\section*{Dopant delivery rate of a liquid bubbler}

A carrier gas that bubbles through a volatile dopant liquid leaves the vessel as a mixture of carrier and dopant vapour. Let $F_c$ be the molar flow of the carrier component alone in the outlet, $P$ the total pressure there, $p_v(T)$ the vapour pressure of the liquid at its temperature $T$, and $e$ the saturation efficiency. The molar flow $n$ of dopant molecules is then
\begin{equation}
n = F_c\,\frac{e\,p_v(T)}{P-e\,p_v(T)} .
\label{eq:result}
\end{equation}
This page derives the formula, connects $F_c$ with the reading of the inlet flow meter, and works out how incomplete saturation and temperature act on the rate.

\section*{Premises and conventions}

Flows are molar, in mol/s. Pressures are absolute. The subscript $c$ marks the carrier and $d$ the dopant vapour. The outlet plane is a cross-section of the tube where the gas leaves the headspace of the bubbler.

\begin{enumerate}
\item The gas is an ideal mixture of two species, carrier and dopant vapour.
\item Composition and gas temperature $T_g$ are uniform over the outlet plane, and both species cross it with the same local velocity. Diffusion of one species relative to the other along the tube is thereby left out.
\item The liquid is pure and has the uniform temperature $T$. Its vapour pressure depends on $T$ alone.
\item The saturation efficiency is defined by partial pressures at the outlet plane:
\begin{equation}
e=\frac{p_d}{p_v(T)},\qquad 0<e\le 1 .
\label{eq:edef}
\end{equation}
\item The total pressure exceeds the dopant partial pressure, $P>e\,p_v(T)$, so that some carrier is present in the outlet.
\item The carrier neither dissolves in the liquid nor reacts, and the vapour molecules neither decompose nor associate.
\end{enumerate}

Two points of the convention matter when the formula is used. First, $F_c$ does not include the vapour; the total outlet flow is $F_c+n$. Second, $e$ compares partial pressures. It does not compare delivery rates, and a later section shows that the two ratios differ.

\section*{Derivation}

\subsection*{Step 1: the ratio of flows is the ratio of concentrations}

Let $u$ be the local gas velocity normal to the outlet plane, and let $c_c$ and $c_d$ be the molar concentrations. By premise 2 the concentrations can be taken out of the integrals over the cross-section $A$:
\begin{equation}
F_c=\int_A c_c\,u\,dA=c_c\,Q,\qquad
n=\int_A c_d\,u\,dA=c_d\,Q,\qquad
Q=\int_A u\,dA .
\end{equation}
The same volume flow $Q$ stands in both expressions, whatever the velocity profile is. Division removes it:
\begin{equation}
\frac{n}{F_c}=\frac{c_d}{c_c}.
\label{eq:conc}
\end{equation}

\subsection*{Step 2: from concentrations to partial pressures}

In an ideal mixture each species obeys $p_i=c_iRT_g$. Both species have the same temperature $T_g$, so the factor $RT_g$ cancels in the ratio:
\begin{equation}
\frac{n}{F_c}=\frac{p_d}{p_c}.
\label{eq:partial}
\end{equation}
The gas temperature at the outlet therefore does not enter the result. The liquid temperature enters through $p_v(T)$.

\subsection*{Step 3: eliminate the carrier pressure}

The partial pressures of the two species add up to the total pressure, hence
\begin{equation}
p_c=P-p_d .
\end{equation}
The definition (\ref{eq:edef}) gives $p_d=e\,p_v(T)$. Inserting both relations into (\ref{eq:partial}) yields
\begin{equation}
\frac{n}{F_c}=\frac{e\,p_v(T)}{P-e\,p_v(T)},
\end{equation}
and multiplication by $F_c$ gives (\ref{eq:result}). Premise 5 makes the denominator positive.

\subsection*{A compact form}

Let $x$ be the mole fraction of dopant in the outlet gas,
\begin{equation}
x=\frac{p_d}{P}=\frac{e\,p_v(T)}{P}.
\label{eq:x}
\end{equation}
Dividing numerator and denominator of (\ref{eq:result}) by $P$ gives
\begin{equation}
n=F_c\,\frac{x}{1-x},\qquad F_c+n=\frac{F_c}{1-x},\qquad n=x\,(F_c+n).
\label{eq:compact}
\end{equation}
The last form shows the role of the denominator. The mole fraction multiplies the total flow, and the total flow contains the vapour itself. Using $F_c\,x$ for the delivery gives the fraction $1-x$ of the rate in (\ref{eq:result}).

\section*{The same result from a growing bubble}

The denominator can also be obtained by following one bubble. Let it hold $N_c$ moles of carrier at the pressure $P$ and temperature $T$, with the initial volume $V_0=N_cRT/P$. Its pressure is taken as constant at $P$ after each expansion below, and its final dopant partial pressure is $p_d=xP$.

Add vapour at fixed volume $V_0$ until its partial pressure is $p_d$. This takes
\begin{equation}
\frac{p_dV_0}{RT}=N_c\,x
\end{equation}
moles. Now let the bubble expand until its pressure is again $P$. The added moles increase the volume by $N_c\,x\,RT/P=xV_0$. To have the partial pressure $p_d$ in the enlarged volume, the bubble needs a further $p_d\,xV_0/(RT)=N_c\,x^2$ moles. These cause another expansion, by $x^2V_0$, which calls for $N_c\,x^3$ moles, and so on. The total number of vapour moles is the geometric series
\begin{equation}
N_d=N_c\sum_{k=1}^{\infty}x^k=N_c\,\frac{x}{1-x},
\label{eq:series}
\end{equation}
which converges because $0<x<1$. Bubbles that carry the flow $F_c$ thus carry the dopant flow in (\ref{eq:compact}). The first term of the series is the estimate $F_c\,x$; the remaining terms are the vapour that fills the volume created by vapour.

\section*{From the flow meter to $F_c$}

The meter reads the carrier flow $F_{\mathrm{in}}$ that enters the vessel. As liquid evaporates, the headspace grows and retains some carrier, so $F_c$ is slightly smaller than $F_{\mathrm{in}}$. The difference follows from a balance.

For this section, let the headspace have the constant composition of the outlet gas, with constant pressure $P$ and temperature $T$. The gas content of the submerged bubbles is constant, and the vessel has a fixed volume. Let $V_L$ be the constant molar volume of the liquid and $n_{\mathrm{ev}}$ the molar evaporation rate. The headspace volume then grows at the rate $V_L n_{\mathrm{ev}}$, and the balances of carrier and vapour read
\begin{equation}
F_{\mathrm{in}}=F_c+c_cV_L\,n_{\mathrm{ev}},\qquad
n_{\mathrm{ev}}=n+c_dV_L\,n_{\mathrm{ev}} .
\label{eq:balances}
\end{equation}
Define the ratio of liquid volume to vapour volume per mole,
\begin{equation}
\delta=c_dV_L=\frac{e\,p_v(T)\,V_L}{RT},
\label{eq:delta}
\end{equation}
and let $\delta<1$. The second balance gives $n_{\mathrm{ev}}=n/(1-\delta)$. From (\ref{eq:conc}), $c_c\,n=c_d\,F_c$, so the first balance becomes
\begin{equation}
F_{\mathrm{in}}=F_c+\frac{V_Lc_c\,n}{1-\delta}
=F_c\left(1+\frac{\delta}{1-\delta}\right)=\frac{F_c}{1-\delta}.
\end{equation}
Hence
\begin{equation}
F_c=(1-\delta)\,F_{\mathrm{in}} .
\label{eq:inlet}
\end{equation}

A meter that displays a standard volume flow $Q_s$, referred to the pressure $P_s$ and temperature $T_s$, is converted with the ideal gas law:
\begin{equation}
F_{\mathrm{in}}=\frac{P_sQ_s}{RT_s}.
\label{eq:standard}
\end{equation}
The reference values $P_s$ and $T_s$ belong to the definition of the flow unit. They are not the pressure and temperature of the bubbler.

\section*{What incomplete saturation does to the rate}

Let $p_v<P$, so that a fully saturated outlet is possible. With $e=1$, equation (\ref{eq:result}) gives $n_{\mathrm{sat}}=F_c\,p_v/(P-p_v)$. At the same $F_c$, $P$ and $T$, the delivered fraction of the saturated rate is
\begin{equation}
\eta=\frac{n}{n_{\mathrm{sat}}}=e\,\frac{P-p_v}{P-e\,p_v}.
\label{eq:eta}
\end{equation}
Subtracting this from $e$ gives
\begin{equation}
e-\eta=e\,\frac{(P-e\,p_v)-(P-p_v)}{P-e\,p_v}
=\frac{e(1-e)\,p_v}{P-e\,p_v}.
\end{equation}
The right side is positive for $0<e<1$. Incomplete saturation thus lowers the rate by a larger factor than $e$ itself suggests: the vapour pressure falls short, and the total gas volume that carries the vapour shrinks too.

If a calibration supplies $\eta$ instead of $e$, equation (\ref{eq:eta}) can be inverted. From $\eta(P-e\,p_v)=e(P-p_v)$, collecting the terms in $e$ gives
\begin{equation}
e=\frac{\eta P}{P-p_v+\eta\,p_v}.
\label{eq:inverse}
\end{equation}
This value, and not $\eta$, belongs in (\ref{eq:result}).

\section*{Sensitivity to efficiency, pressure and temperature}

The logarithm of (\ref{eq:result}) is
\begin{equation}
\ln n=\ln F_c+\ln(e\,p_v)-\ln(P-e\,p_v),
\end{equation}
where the logarithms are taken of the numerical values in fixed units. Differentiation with the other variables held constant gives
\begin{equation}
\frac{\partial\ln n}{\partial\ln e}
=\frac{\partial\ln n}{\partial\ln p_v}
=1+\frac{e\,p_v}{P-e\,p_v}=\frac{1}{1-x},\qquad
\frac{\partial\ln n}{\partial\ln P}=-\frac{1}{1-x}.
\label{eq:sens}
\end{equation}
A small relative change of $e$ or $p_v$ is therefore amplified by $1/(1-x)$ in the delivery rate.

For the temperature, use the Clausius--Clapeyron relation. Its conditions here are an ideal vapour and a liquid molar volume that is neglected against that of the vapour. With the molar enthalpy of vaporisation $L$ it reads
\begin{equation}
\frac{dp_v}{dT}=\frac{L\,p_v}{RT^2}.
\label{eq:cc}
\end{equation}
The chain rule with (\ref{eq:sens}) gives, at fixed $F_c$, $P$ and $e$,
\begin{equation}
\frac{\partial\ln n}{\partial T}=\frac{1}{1-x}\,\frac{L}{RT^2}.
\label{eq:tempco}
\end{equation}

\section*{How cold the delivery line may be}

The rate $n$ reaches the furnace unchanged if no vapour condenses or reacts on the way. Let the line have the same total pressure $P$ as the outlet, and add no further gas. The dopant partial pressure in the line is then $e\,p_v(T)$. The gas becomes saturated at the dew temperature $T_d$, defined by
\begin{equation}
p_v(T_d)=e\,p_v(T).
\label{eq:dewdef}
\end{equation}
For constant $L$, integration of (\ref{eq:cc}) from $T$ to $T_d$ gives
\begin{equation}
\ln\frac{p_v(T_d)}{p_v(T)}=-\frac{L}{R}\left(\frac{1}{T_d}-\frac{1}{T}\right).
\end{equation}
The left side equals $\ln e$. Solving for $T_d$,
\begin{equation}
T_d=\left(\frac{1}{T}+\frac{R}{L}\ln\frac{1}{e}\right)^{-1}.
\label{eq:dew}
\end{equation}
For $e=1$ the dew temperature is the liquid temperature. For $e<1$ it lies below $T$. Line walls above $T_d$ keep the vapour undersaturated with respect to its pure liquid.

\section*{Numerical illustration: a BBr$_3$ source at 80 percent saturation}

The model source is a liquid of formula BBr$_3$ at $T=298.15$ K, with $e=0.8$. The outlet pressure is set to 100 kPa. The vapour pressure at this temperature is an assumed parameter, $p_v=9000$ Pa. Also assumed are the liquid molar volume $V_L=100$ cm$^3$/mol and the enthalpy of vaporisation $L=35000$ J/mol. The results below are those of this model.

The carrier is nitrogen, metered at 100 cm$^3$ per minute under the reference conditions $P_s=101.325$ kPa and $T_s=273.15$ K. Equation (\ref{eq:standard}) gives
\begin{equation}
F_{\mathrm{in}}=74.4\ \mu\mathrm{mol/s}.
\end{equation}
The retained share from (\ref{eq:delta}) is $\delta=290$ parts per million, which is below one part in a thousand. Equation (\ref{eq:inlet}) then gives $F_c=74.3\ \mu$mol/s.

The dopant partial pressure is $e\,p_v=7.20$ kPa, and the mole fraction is $x=0.0720$. The delivery rate follows from (\ref{eq:result}):
\begin{equation}
n=F_c\,\frac{e\,p_v}{P-e\,p_v}=5.77\ \mu\mathrm{mol/s}.
\end{equation}
Each molecule contains one boron atom, so this is also the molar flow of boron. With the molecular mass 250.52 amu, the source delivers 5.20 g of BBr$_3$ in 3600 s.

Full saturation at the same carrier flow would deliver 7.35 $\mu$mol/s. The delivered fraction is $\eta=0.784$, below the efficiency $e=0.8$, as (\ref{eq:eta}) requires. The estimate $F_c\,x$ without the vapour's own volume would give 5.35 $\mu$mol/s.

By (\ref{eq:tempco}), the rate changes to first order by 5.10 percent per kelvin of liquid temperature. By (\ref{eq:dew}), the dew temperature of the undiluted outlet gas is 293.5 K, which lies 4.64 K below the liquid temperature.

The delivery rate climbs ever more steeply as the liquid warms, and the estimate $F_c\,x$ falls further and further behind it. Both are plotted against the liquid temperature at fixed $F_c=74.3\ \mu$mol/s, $P=100$ kPa and $e=0.8$. The vapour pressure is continued from its assumed value at 298.15 K, the marked temperature, by integrating (\ref{eq:cc}) with constant $L=35000$ J/mol.

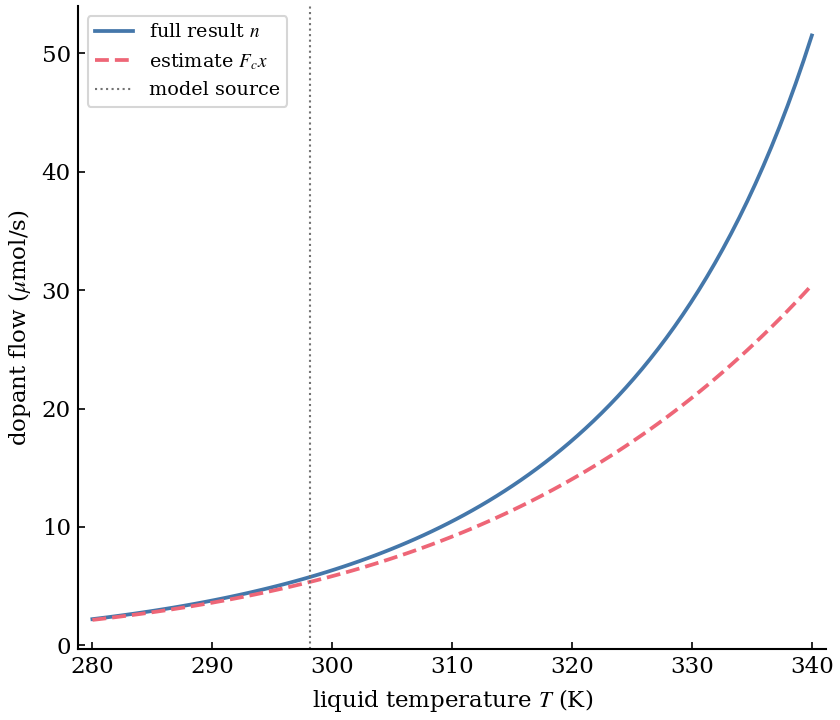

